**Reading the coverage slope of an adsorption barrier from two chlorine uptakes**

Cl₂ at constant pressure meets the basal plane of WSe₂ at 300 K. Let θ be the number of adsorbed Cl atoms per surface unit cell. The model assumes that the adsorption barrier is E₀ + wθ with w > 0, that nothing desorbs, and that the loss of empty sites can be left out of the rate. The surface starts bare.

These data were made for the exercise and rounded:

- after 1 s: n₁ = 6.8 × 10¹³ Cl/cm²
- after 10 s: n₂ = 1.43 × 10¹⁴ Cl/cm²

Each n has an independent standard error of 10¹² cm⁻². Temperature, times and lattice constant are taken as exact. Find w and the initial uptake rate r₀, in Cl atoms per cell per second.

**Step 1. Coverage**

The hexagonal cell has area A = (√3/2)a². With a = 3.282 Å (compiled value at 300 K, arXiv:1605.07067), θ = nA gives θ₁ = 0.06343 and θ₂ = 0.1334.

**Step 2. Uptake law**

*Pause: what does the rising barrier do to the rate?*

It multiplies the rate by a Boltzmann factor. With x = w/kT,

dθ/dt = r₀ e^(−xθ).

Separating variables and integrating from θ = 0 gives e^(xθ) − 1 = x r₀ t, so

θ = (1/x) ln(1 + x r₀ t).

**Step 3. Eliminate r₀**

*Predict: which combination of the two readings contains x alone?*

Divide the integrated law at t₂ by that at t₁:

F(x) = (e^(xθ₂) − 1)/(e^(xθ₁) − 1) = t₂/t₁ = 10.

Define hᵢ = 1/(1 − e^(−xθᵢ)). Then d ln F/dx = θ₂h₂ − θ₁h₁ ≡ D. Since θ/(1 − e^(−xθ)) increases with θ, D > 0. F therefore rises steadily from θ₂/θ₁ = 2.10 at x → 0 to infinity, and crosses 10 once. The root is x = 31.0, so

w = xkT = 0.801 eV,
r₀ = (e^(xθ₁) − 1)/(x t₁) = 0.198 s⁻¹.

**Step 4. Test a shortcut**

*Predict: if the tenfold dose is said to add (kT/w) ln 10, does w come out too high or too low?*

With s = x r₀ t₁, the true increment is (1/x) ln[(1 + 10s)/(1 + s)]. Because 1 + 10s < 10(1 + s), it lies below (1/x) ln 10 and reaches that value only in the limit s → ∞. The shortcut gives 0.851 eV, which is too high.

Why does a tenfold dose add less than (1/x) ln 10 between these two readings? The plot shows the full uptake law and its late-time limit (1/x) ln(x r₀ t), both at 300 K with w = 0.801 eV and r₀ = 0.198 s⁻¹. At 1 s the full law still lies visibly above the straight line of the limit, and by 10 s the two have almost merged, so the coverage climbs less between the readings than the line does.

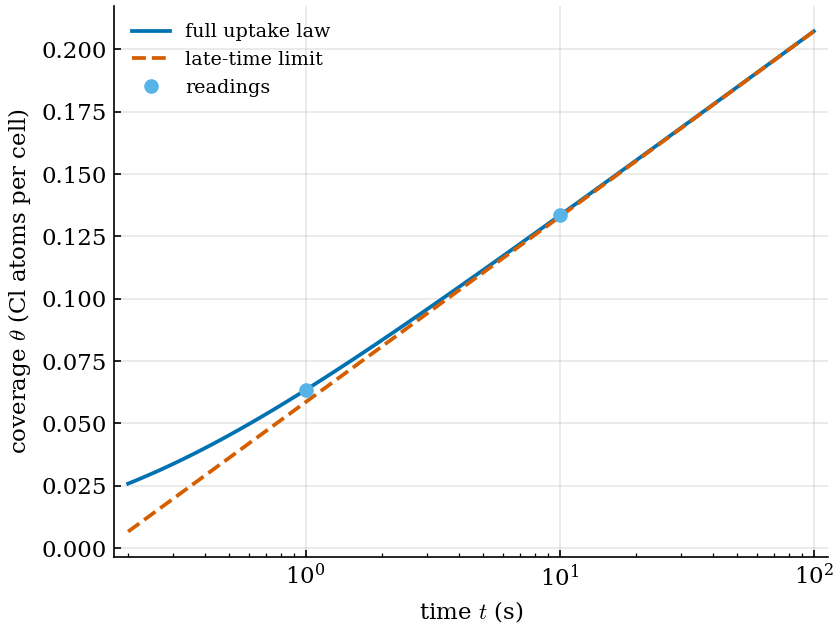

**Step 5. Carry the errors through**

*Pause: F must stay at 10 when the data shift. What must x do?*

Setting d ln F = 0 gives D dx + x h₂ dθ₂ − x h₁ dθ₁ = 0. Hence

dw/w = dx/x = p₁dθ₁ + p₂dθ₂, with p₁ = h₁/D and p₂ = −h₂/D.

Differentiating ln r₀ gives

dr₀/r₀ = q₁dθ₁ + q₂dθ₂,
q₁ = x h₁ + (xθ₁h₁ − 1)p₁,
q₂ = (xθ₁h₁ − 1)p₂.

For independent errors σ = A σₙ, to first order,

σ_w/w = σ√(p₁² + p₂²), σ_r/r₀ = σ√(q₁² + q₂²).

**Answer**

w = 0.801 ± 0.019 eV
r₀ = 0.198 ± 0.012 s⁻¹

The two errors share their sources. Their correlation coefficient is (p₁q₁ + p₂q₂)/√[(p₁² + p₂²)(q₁² + q₂²)] = 0.93, so an overestimate of w tends to accompany an overestimate of r₀.